# Isotropic moduli and the range of Poisson's ratio: limits and scaling

An isotropic linear elastic solid has two independent elastic constants. Every other modulus follows from them, and the ratio of bulk to shear modulus fixes Poisson's ratio. This tutorial derives the relations, finds the limits of each modulus with the leading corrections, locates the crossovers, and applies the results to a model oxide glass.

**Conventions.** Stress $\sigma_{ij}$ and strain $e_{ij}$ are positive in tension, strains are small, and repeated indices are summed. The solid is uniform, and stresses are measured from an unstressed reference state. The symbols are:

- $\lambda$ and $G$: Lamé constant and shear modulus
- $K$: bulk modulus
- $E$ and $\nu$: Young's modulus and Poisson's ratio, defined under uniaxial stress
- $M$: uniaxial-strain modulus, for normal loading with no lateral strain
- $B$: biaxial modulus, for equal in-plane stresses with no normal stress

**Model system.** The numbers belong to a model oxide glass with assumed $E$ = 73 GPa and assumed $\nu$ = 0.17.

## 1. From Hooke's law to the moduli

Start from

$$\sigma_{ij}=\lambda e_{kk}\delta_{ij}+2Ge_{ij}.$$

The trace gives $\sigma_{kk}=(3\lambda+2G)e_{kk}$. Since $K$ is the mean stress $\sigma_{kk}/3$ divided by the volume strain $e_{kk}$,

$$K=\lambda+\tfrac23G.$$

The traceless parts obey $\sigma'_{ij}=2Ge'_{ij}$. Volume change and shape change therefore respond independently, the first through $K$ and the second through $G$.

**Uniaxial stress.** Let $\sigma_{11}=\sigma$ and let all other components vanish. The volume strain is $\tfrac13\sigma/K$, and the traceless stress has components $2\sigma/3$, $-\sigma/3$, $-\sigma/3$. Adding the two responses gives

$$e_{11}=\frac19\frac{\sigma}{K}+\frac13\frac{\sigma}{G},\qquad e_{22}=e_{33}=\frac19\frac{\sigma}{K}-\frac16\frac{\sigma}{G}.$$

With $E=\sigma/e_{11}$ and $\nu=-e_{22}/e_{11}$,

$$\frac1E=\frac{K^{-1}}{9}+\frac{G^{-1}}{3},\qquad E=\frac{9G}{3+G/K},\qquad \nu=\frac{3-2G/K}{2(3+G/K)}.$$

The last formula yields $1+\nu=9/[2(3+G/K)]$ and $1-2\nu=3(G/K)/(3+G/K)$. Hence

$$E=2(1+\nu)G=3(1-2\nu)K.$$

**Uniaxial strain.** With $e_{11}$ as the sole strain component, Hooke's law gives

$$M=\lambda+2G=K+\tfrac43G=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)}.$$

**Biaxial stress.** For $\sigma_{11}=\sigma_{22}=\sigma$ and $\sigma_{33}=0$, superposing two uniaxial states gives $e_{11}=(1-\nu)\sigma/E$. Therefore

$$B=\frac{E}{1-\nu}=\frac{6KG}{M}.$$

For the model glass these formulas give:

| Modulus | Value (GPa) |
|---|---|
| $G$ | 31.2 |
| $K$ | 36.9 |
| $\lambda$ | 16.1 |
| $M$ | 78.5 |
| $B$ | 88.0 |

## 2. Dimensional analysis

All the moduli have the dimension of stress, while $\nu$ is a pure number. Two constants of the same dimension form one independent dimensionless ratio, here

$$r=\frac KG.$$

Any modulus $X$ fixed by $K$ and $G$ alone must then have the form $X=G\,f_X(r)$. The cases above are

$$\frac EG=\frac{9r}{3r+1},\qquad \frac MG=r+\frac43,\qquad \frac BG=\frac{18r}{3r+4},\qquad \nu=\frac{3r-2}{2(3r+1)}.$$

The derivative $d\nu/dr=9/[2(3r+1)^2]$ is positive, so for $r>0$ each value of $\nu$ corresponds to one value of $r$. Poisson's ratio is thus a relabelled $K/G$. The model glass has $r$ = 1.18.

Multiplying $K$ and $G$ by the same factor leaves $\nu$ unchanged and multiplies every modulus by that factor. Changing one of them alone gives the local scaling exponents. Differentiating $1/E$ at fixed $G$, and then at fixed $K$,

$$\frac{\partial\ln E}{\partial\ln K}=\frac19\frac EK=\frac{1-2\nu}{3},\qquad
\frac{\partial\ln E}{\partial\ln G}=\frac13\frac EG=\frac{2(1+\nu)}{3}.$$

The same procedure gives exponents $K/M$ and $4G/(3M)$ for $M$. For $B=6KG/M$ the two exponents are interchanged: $4G/(3M)$ with respect to $K$, and $K/M$ with respect to $G$.

| Modulus of the model glass | Exponent in $K$ | Exponent in $G$ |
|---|---|---|
| $E$ | 0.220 | 0.780 |
| $M$ | 0.470 | 0.530 |
| $B$ | 0.530 | 0.470 |

To first order, a 1 percent drop in $G$ at fixed $K$ therefore lowers $E$ of the model glass by 0.780 percent and $B$ by 0.470 percent.

## 3. Which values are allowed?

### Positive energy

Splitting the strain into its volume and traceless parts gives the energy density

$$w=\tfrac12K(e_{kk})^2+G\,e'_{ij}e'_{ij}.$$

The two parts can be chosen independently. Thus $w>0$ for every nonzero strain if and only if

$$K>0\quad\text{and}\quad G>0.$$

Then $r$ runs from 0 to infinity, and the monotonic function $\nu(r)$ runs from $-1$ to $1/2$:

$$-1<\nu<\tfrac12.$$

The converse needs one more condition. The interval for $\nu$ ensures $K/G>0$, which two negative moduli also satisfy. Adding $E>0$ selects the positive pair, because $G=E/[2(1+\nu)]$ and $K=E/[3(1-2\nu)]$.

### Strong ellipticity

A weaker condition tests displacement gradients of the form $a_in_j$, where $\mathbf n$ is a unit vector and $\mathbf a$ is any nonzero vector. These are the gradients in a plane wave with normal $\mathbf n$. Substitution into the energy gives

$$2w=G|\mathbf a|^2+(\lambda+G)(\mathbf a\cdot\mathbf n)^2.$$

For $\mathbf a$ perpendicular to $\mathbf n$ the coefficient of $|\mathbf a|^2$ is $G$; for $\mathbf a$ parallel to $\mathbf n$ it is $\lambda+2G=M$. Strong ellipticity therefore requires

$$G>0\quad\text{and}\quad M>0,\qquad\text{that is}\qquad G>0,\quad r>-\tfrac43.$$

For positive mass density $\rho$, these are also the conditions for real, nonzero wave speeds $\sqrt{G/\rho}$ and $\sqrt{M/\rho}$. They admit a strip of nonpositive bulk modulus:

| Range of $r$, with $G>0$ | $\nu$ | Sign of $E$ | Positive energy? |
|---|---|---|---|
| $-4/3<r<-1/3$ | above 1 | positive | no |
| $-1/3<r<0$ | below $-1$ | negative | no |
| $r>0$ | between $-1$ and $1/2$ | positive | yes |

At $r=-1/3$ the uniaxial compliance $1/E$ vanishes, so $E$ and $\nu$ have no finite values. At $r=0$ the energy of a pure volume change vanishes.

The choice $K=-G$ with $G>0$ shows why positive $E$ and $G$ do not suffice. It gives $E=9G/2$, $M=G/3$ and $\nu=5/4$. All three moduli $E$, $G$ and $M$ are positive, yet a uniform expansion has negative energy.

### What the boundary does

The two criteria answer different questions. A body with free surfaces can expand uniformly, so $K<0$ lets it lower its energy. A body whose whole surface is held at $\mathbf u=0$ cannot do so. For smooth displacements in such a bounded body, two integrations by parts give

$$\int \partial_ju_i\,\partial_iu_j\,dV=\int(\nabla\cdot\mathbf u)^2\,dV.$$

Using this in the integrated energy gives

$$\int w\,dV=\frac12\int\left[M(\nabla\cdot\mathbf u)^2+G|\nabla\times\mathbf u|^2\right]dV.$$

If $M$ and $G$ are positive, the right side is nonnegative. It vanishes when both the divergence and the curl vanish; each displacement component is then harmonic and zero on the surface, hence zero throughout. Strong ellipticity thus makes the energy of a uniform, fully clamped body positive for every nonzero displacement.

## 4. Small and large $K/G$

The following limits assume $K>0$ and $G>0$. Write $E$ and $B$ in two equivalent ways:

$$E=\frac{3}{1+1/(3r)}\,G=\frac{9}{1+3r}\,K,\qquad
B=\frac{6}{1+4/(3r)}\,G=\frac{9/2}{1+3r/4}\,K.$$

Expanding $1/(1+\varepsilon)=1-\varepsilon+\cdots$ gives the limiting forms. The modulus $M=K+4G/3$ is a sum, so its two terms already contain the whole result.

| Quantity | Small $r$ | Large $r$ | Crossover |
|---|---|---|---|
| $E$ | $9(1-3r)K$ | $3[1-1/(3r)]G$ | $r=1/3$, $\nu=-1/4$ |
| $B$ | $\frac92(1-3r/4)K$ | $6[1-4/(3r)]G$ | $r=4/3$, $\nu=1/5$ |
| $M$ | $\frac43G(1+3r/4)$ | $K[1+4/(3r)]$ | $r=4/3$, $\nu=1/5$ |
| $\nu$ | $-1+9r/2$ | $1/2-1/(2r)$ | $\nu=0$ at $r=2/3$ |

For the moduli, the crossover is the point where the two leading terms are equal. For $\nu$, the last column gives the sign change.

The softer mechanism controls $E$ and $B$, because their compliances add. The stiffer mechanism controls $M$, because its stiffnesses add. The model glass lies at $r$ = 1.18, above the crossover of $E$ and below that of $M$ and $B$. Its $K$ exceeds $G$, but the shear term $4G/3$ is still the larger part of $M$.

The addition of compliances in $E$ and of stiffnesses in $M$ is illustrated by plotting both moduli, divided by $G$, against $r$ together with their leading limiting forms. The curve of $E$ stays below both of its limits and bends over near their crossing at $r=1/3$, whereas that of $M$ stays above both of its limits and turns upward near $r=4/3$.

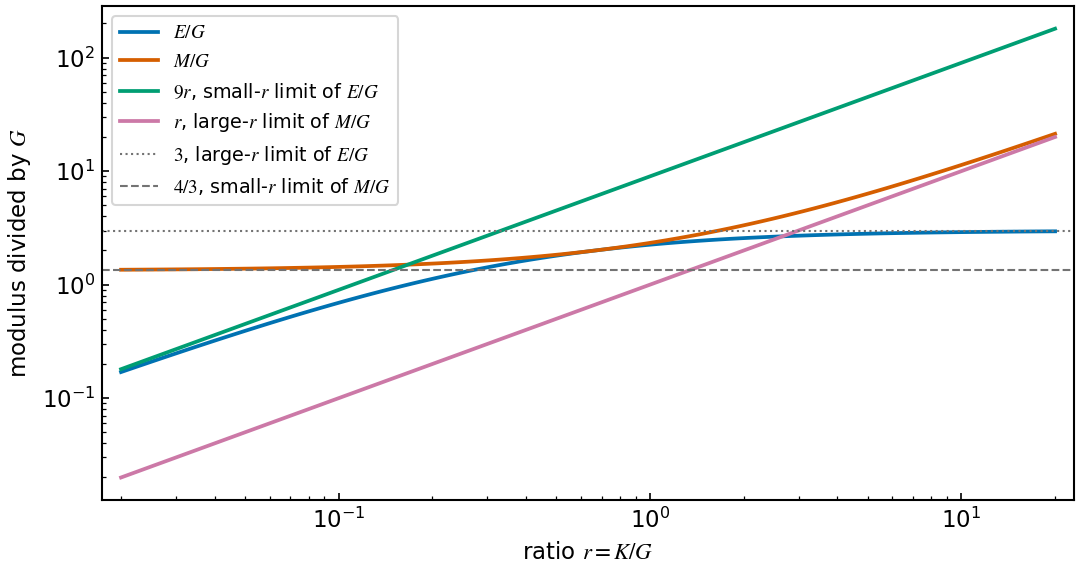

**How far does a correction reach?** Replacing $1/(1+\varepsilon)$ by $1-\varepsilon$ produces the relative error

$$(1-\varepsilon)(1+\varepsilon)-1=-\varepsilon^2.$$

For an error in $E$ below 1 percent, $\varepsilon$ must be below $1/10$. The large-$r$ form then requires $r>10/3$, or $\nu>4/11$. The small-$r$ form requires $r<1/30$, or $\nu<-19/22$.

The model glass lies between these ranges. Its large-$r$ form underestimates $E$ by 7.96 percent. For $B$, the corresponding $\varepsilon=4/(3r)$ is 1.13, so the corrected large-$r$ form has the wrong sign. The full formula is needed there.

## 5. Limits at fixed Young's modulus

A limit is incomplete until the quantity held fixed is named. Suppose $E$ is known and $\nu$ varies.

**Near $\nu=1/2$.** Put $\delta=1/2-\nu$ with $\delta>0$. Then

$$K=\frac{E}{6\delta},\qquad G=\frac{E}{3-2\delta},\qquad
M=\frac{E}{6\delta}\left(1+\frac83\delta+\cdots\right).$$

Both $K$ and $M$ diverge as $1/\delta$, while $G$ tends to $E/3$. A fixed uncertainty in $\nu$ becomes more serious as the limit approaches, since $d\ln K/d\nu=1/\delta$.

**Near $\nu=-1$.** Put $\eta=1+\nu$ with $\eta>0$. Then

$$G=\frac{E}{2\eta},\qquad K=\frac E9\left(1+\frac23\eta+\cdots\right),\qquad
M=\frac{2E}{3\eta}\left(1+\frac16\eta+\cdots\right).$$

Now $G$ and $M$ diverge and $K$ stays finite. At fixed $G$, by contrast, the same limit sends $K$ and $E$ to zero.

**Near $\nu=0$.** Subtracting $E$ from $M$ gives

$$\frac ME-1=\frac{2\nu^2}{(1+\nu)(1-2\nu)}=2\nu^2+2\nu^3+\cdots,\qquad
\frac BE-1=\nu+\nu^2+\cdots.$$

Suppressing the lateral strain under normal load changes the stiffness at second order in $\nu$. Equal biaxial loading changes it at first order. In the model glass $M$ exceeds $E$ by 7.49 percent, while $B$ exceeds $E$ by 20.5 percent. The leading term $2\nu^2$ alone would predict 5.78 percent for $M$.

## 6. From a free pillar to a blanket film

A laterally free pillar under uniform normal load responds with $E$. A layer with no lateral strain responds with $M$. To connect them, let the surroundings resist lateral strain $e_t$ equally in both in-plane directions:

$$\sigma_t=-\kappa e_t,\qquad\kappa\ge0.$$

The constraint stiffness $\kappa$ has the dimension of stress. For normal strain $e_n$, Hooke's law and this condition give

$$e_t=-\frac{\lambda e_n}{2(\lambda+G)+\kappa}.$$

Insert this into $\sigma_n=Me_n+2\lambda e_t$. The effective modulus $S=\sigma_n/e_n$ is

$$S=M-\frac{2\lambda^2}{2(\lambda+G)+\kappa}.$$

The natural scale for $\kappa$ is

$$\kappa_*=2(\lambda+G)=\frac{E}{(1+\nu)(1-2\nu)}.$$

Since $M-E=2\nu^2\kappa_*$, the result becomes

$$S=E+\frac{2\nu^2\kappa}{1+\kappa/\kappa_*}.$$

Its regimes are:

- **Weak constraint, $\kappa\ll\kappa_*$:** $S=E+2\nu^2\kappa+\cdots$
- **Crossover, $\kappa=\kappa_*$:** $S=(E+M)/2$
- **Strong constraint, $\kappa\gg\kappa_*$:** $S=M-2\nu^2\kappa_*^2/\kappa+\cdots$

For the model glass $\kappa_*$ is 94.5 GPa. An assumed constraint of 10 GPa gives $S$ = 73.52 GPa, and the weak-constraint formula gives 73.58 GPa.

Under a normal pressure of 100 MPa, the compressive strain is 1.37 parts per thousand in the free pillar and 1.27 parts per thousand in the laterally fixed layer. The fixed layer also carries a lateral compressive stress of magnitude $p\lambda/M=p\nu/(1-\nu)$, which is 20.5 MPa.

## 7. Which pair of moduli determines $\nu$ well?

Small relative errors in measured moduli propagate differently for different pairs. From $\nu=\tfrac12E/G-1$ and $\nu=\tfrac12-\tfrac16E/K$,

$$d\nu=(1+\nu)\,d\ln(E/G),\qquad d\nu=\left(\tfrac12-\nu\right)d\ln(K/E).$$

The two coefficients are equal at $\nu=-1/4$, the crossover of $E$ found above. For larger $\nu$, the pair $(E,K)$ gives the smaller error in $\nu$ at equal relative error in the ratio.

For the pair $(E,M)$, set $m=M/E$. The relation in Section 1 becomes

$$2m\nu^2+(m-1)\nu-(m-1)=0,\qquad
\nu=\frac{-(m-1)\pm\sqrt{(m-1)(9m-1)}}{4m}.$$

For $m>1$ the quadratic is positive at $\nu=-1$ and $\nu=1/2$ but negative at $\nu=0$. Both roots are therefore allowed by positive energy, one negative and one positive. The model glass and a solid with $\nu$ = −0.205 have the same $E$ and $M$; the sign of the lateral strain under uniaxial stress distinguishes them.

Differentiating $\ln m$ gives the error coefficient on the positive branch:

$$\frac{d\nu}{d\ln m}=\frac{(1-\nu)(1+\nu)(1-2\nu)}{2\nu(2-\nu)}.$$

It grows as $1/(4\nu)$ when $\nu$ tends to zero, because $M-E$ is then quadratic in $\nu$. For the model glass, a 1 percent error in the ratio produces these first-order errors:

| Measured pair | Error in $\nu$ |
|---|---|
| $E$ and $G$ | 0.0117 |
| $E$ and $K$ | 0.00330 |
| $E$ and $M$ | 0.0103 |

The calculation for a given isotropic solid can therefore proceed in three steps. First compute $K$ and $G$ and check that both are positive. Then use $r=K/G$ to place the solid relative to the crossovers. Finally choose $E$, $B$, $M$ or $S$ according to the lateral condition, and use a limiting form when its derived error meets the required tolerance.